Dear colleague,

The best modification depth in your plasma-thermal GeO₂ cycle rests on the assumption that the salt sublimes at its full hot rate from the first moment of heating. I drop that assumption here and let the wafer warm up at a finite speed. The optimum then moves to a larger depth, and the whole shift can be read from one measurable delay.

**Where the assumption enters**

Let $x$ be the depth of oxide converted, and then removed, in one cycle. The premises are these:

- Each modification step starts on bare oxide and obeys $x^2 + Ax = Bt$.
- Salt leaves during the heating step alone, which ends when the salt is gone.
- Purging, cooling and switching take a fixed time $t_0$.
- The heating step lasts $s(x) = cx$.

The last premise is the one in question. It says that the removal rate, counted as oxide depth per time, is $1/c$ throughout the heating step. The cycle time per unit depth is then

$$\frac{P(x)}{x} = \frac{t_0}{x} + c + \frac{A}{B} + \frac{x}{B}.$$

The terms in $A$ and $c$ do not depend on $x$, so they drop out of the derivative. The minimum lies at $x_0=\sqrt{Bt_0}$, and the greatest average etch rate is

$$R_0=\frac{B}{A+Bc+2\sqrt{Bt_0}}.$$

**What replaces it**

Write the heating time as $s(x)=cx+g(x)$, with any smooth $g$. Setting the derivative of $P/x$ to zero gives

$$x^2 = B\,\bigl[t_0 + g(x) - x\,g'(x)\bigr].$$

The combination $I(x) = g-xg'$ is the intercept, at zero depth, of the tangent to the curve $s(x)$. The slope of that tangent has no direct effect on the optimum, for the same reason that $c$ had none. What matters is the intercept, which adds to $t_0$.

**The warm-up delay**

Let heating start at temperature $T_c$ and approach $T_h$. I assume an Arrhenius removal rate with activation energy $E$, and a reciprocal temperature that relaxes exponentially with time constant $\tau$. At time $u$ after the start of heating, the removal rate is

$$v(u)=\frac1c\,\exp\!\left(-b\,e^{-u/\tau}\right),\qquad b=\frac{E}{k_B}\left(\frac1{T_c}-\frac1{T_h}\right).$$

The salt is gone when $\int_0^s v\,du = x$. Multiplying by $c$ and rearranging gives the extra time

$$g=\int_0^s\left[1-\exp\!\left(-b\,e^{-u/\tau}\right)\right]du .$$

With $z=b\,e^{-u/\tau}$ and $w=b\,e^{-s/\tau}$ this becomes

$$g=\tau\int_w^b\frac{1-e^{-z}}{z}\,dz .$$

As $s$ grows, $w$ tends to zero and $g$ rises to the constant

$$\Delta=\tau\int_0^b\frac{1-e^{-z}}{z}\,dz=\tau\left[\ln b+\gamma+E_1(b)\right],$$

where $\gamma$ is Euler's constant and $E_1(b)=\int_b^\infty e^{-z}\,dz/z$. So a long heating step lasts $cx+\Delta$: the full-rate time plus a fixed delay.

The approach to this limit can be bounded. Since $ds/dx=1/v(s)=c\,e^{w}$, we have $g'=c(e^w-1)$, which is positive and falls as $x$ grows. Together with $g(0)=0$ this gives $0\le I(x)\le\Delta$, with $I$ increasing in $x$. The best depth therefore lies between $\sqrt{Bt_0}$ and $\sqrt{B(t_0+\Delta)}$. Because $(1-e^{-z})/z\le1$, the intercept falls short of $\Delta$ by at most

$$\Delta-I(x)\le\tau w+cx\,(e^w-1),\qquad w\le b\,e^{-cx/\tau}.$$

When this bound is small compared with $\Delta$, the intercept can be replaced by $\Delta$:

$$x_1=\sqrt{B(t_0+\Delta)},\qquad R_1=\frac{B}{A+Bc+2\sqrt{B(t_0+\Delta)}} .$$

To first order in $\Delta/t_0$, with $P_0=x_0/R_0$ the original cycle time at its optimum, the corrections are

$$\frac{x_1-x_0}{x_0}\simeq\frac{\Delta}{2t_0},\qquad \frac{R_1-R_0}{R_0}\simeq-\frac{\Delta}{P_0}.$$

**How large it is in a GeO₂ cycle**

The numbers below are assumed values for a model GeO₂ film, so the results belong to the model.

| Quantity | Assumed value |
|---|---|
| $A$ | 1 nm |
| $B$ | 0.4 nm²/s |
| $c$ | 5 s/nm |
| $t_0$ | 40 s |
| $\tau$ | 2 s |
| $T_c$, $T_h$ | 350 K, 420 K |
| $E$ | 0.9 eV |

Without warm-up, the best depth is 4 nm, the cycle lasts 110 s and the average rate is 0.0364 nm/s.

The warm-up parameter is $b=$ 4.97, which gives a delay $\Delta=$ 4.36 s. At $x_0$ the bound on the missing part of the intercept is 0.0050 s, less than a hundredth of $\Delta$. Since $I(x)$ increases with depth, the same bound covers the new optimum.

The oxide depth $x$ removed during heating is plotted against the heating time $s$, with $c=$ 5 s/nm, $\tau=$ 2 s, $E=$ 0.9 eV and heating from 350 K towards 420 K. With warm-up, removal starts slowly and then joins the line for full-rate removal after a delay $\Delta$. From there on it runs parallel to the line without warm-up, later by 4.36 s.

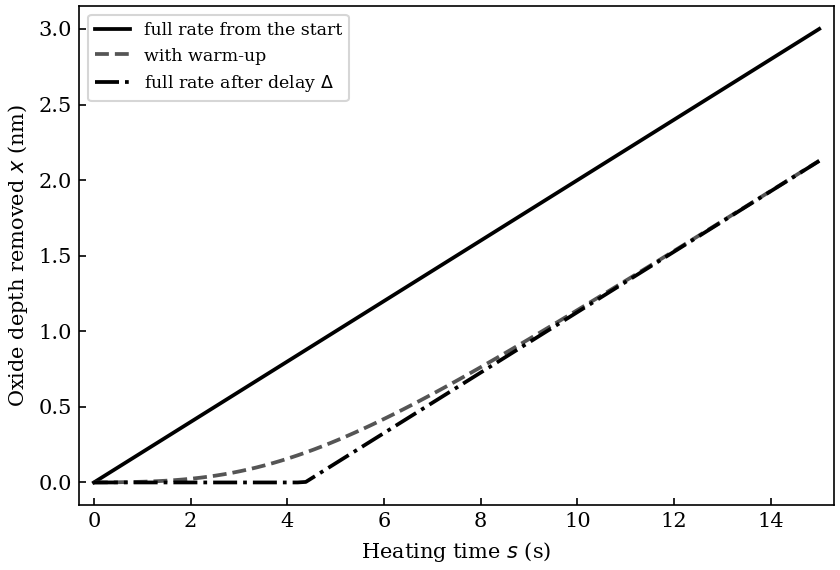

| Quantity | First-order change | Change from $x_1$, $R_1$ |
|---|---|---|
| Best depth | +5.5 % | +5.3 % |
| Greatest average rate | −4.0 % | −3.7 % |

The best depth becomes 4.21 nm and the rate 0.0350 nm/s. A direct numerical minimisation of $P/x$, keeping the full time-dependent $v(u)$, gives 4.21 nm and 0.0350 nm/s.

**What this means for your recipe**

Suppose you keep the old depth $x_0$ although the delay is present. With a constant delay, the cycle time per unit depth exceeds its minimum by

$$\frac{t_0+\Delta}{x_0}+\frac{x_0}{B}-2\sqrt{\frac{t_0+\Delta}{B}}=\frac{(x_1-x_0)^2}{Bx_0}.$$

Dividing by the actual time per depth, $(P_0+\Delta)/x_0$, gives the fraction of the attainable rate that is lost:

$$1-\frac{R(x_0)}{R_1}=\frac{(x_1-x_0)^2}{B(P_0+\Delta)} .$$

In the model this is 0.099 %. It is less than a tenth of the fractional rate loss caused by the delay itself. Retuning the depth therefore recovers little here; shortening the delay recovers more.

You can obtain $\Delta$ without knowing $E$ or $\tau$. Record the heating times $s_1$ and $s_2$ at which the salt disappears for two depths $x_a$ and $x_b$, both large enough for the constant-delay limit. The straight line through the two points has the intercept

$$\Delta=\frac{x_b s_1-x_a s_2}{x_b-x_a}.$$

Add it to $t_0$ once. If your $t_0$ was itself found by extrapolating the whole non-modification time to zero depth from such points, it already contains $\Delta$, and the original formula gives the corrected optimum as it stands.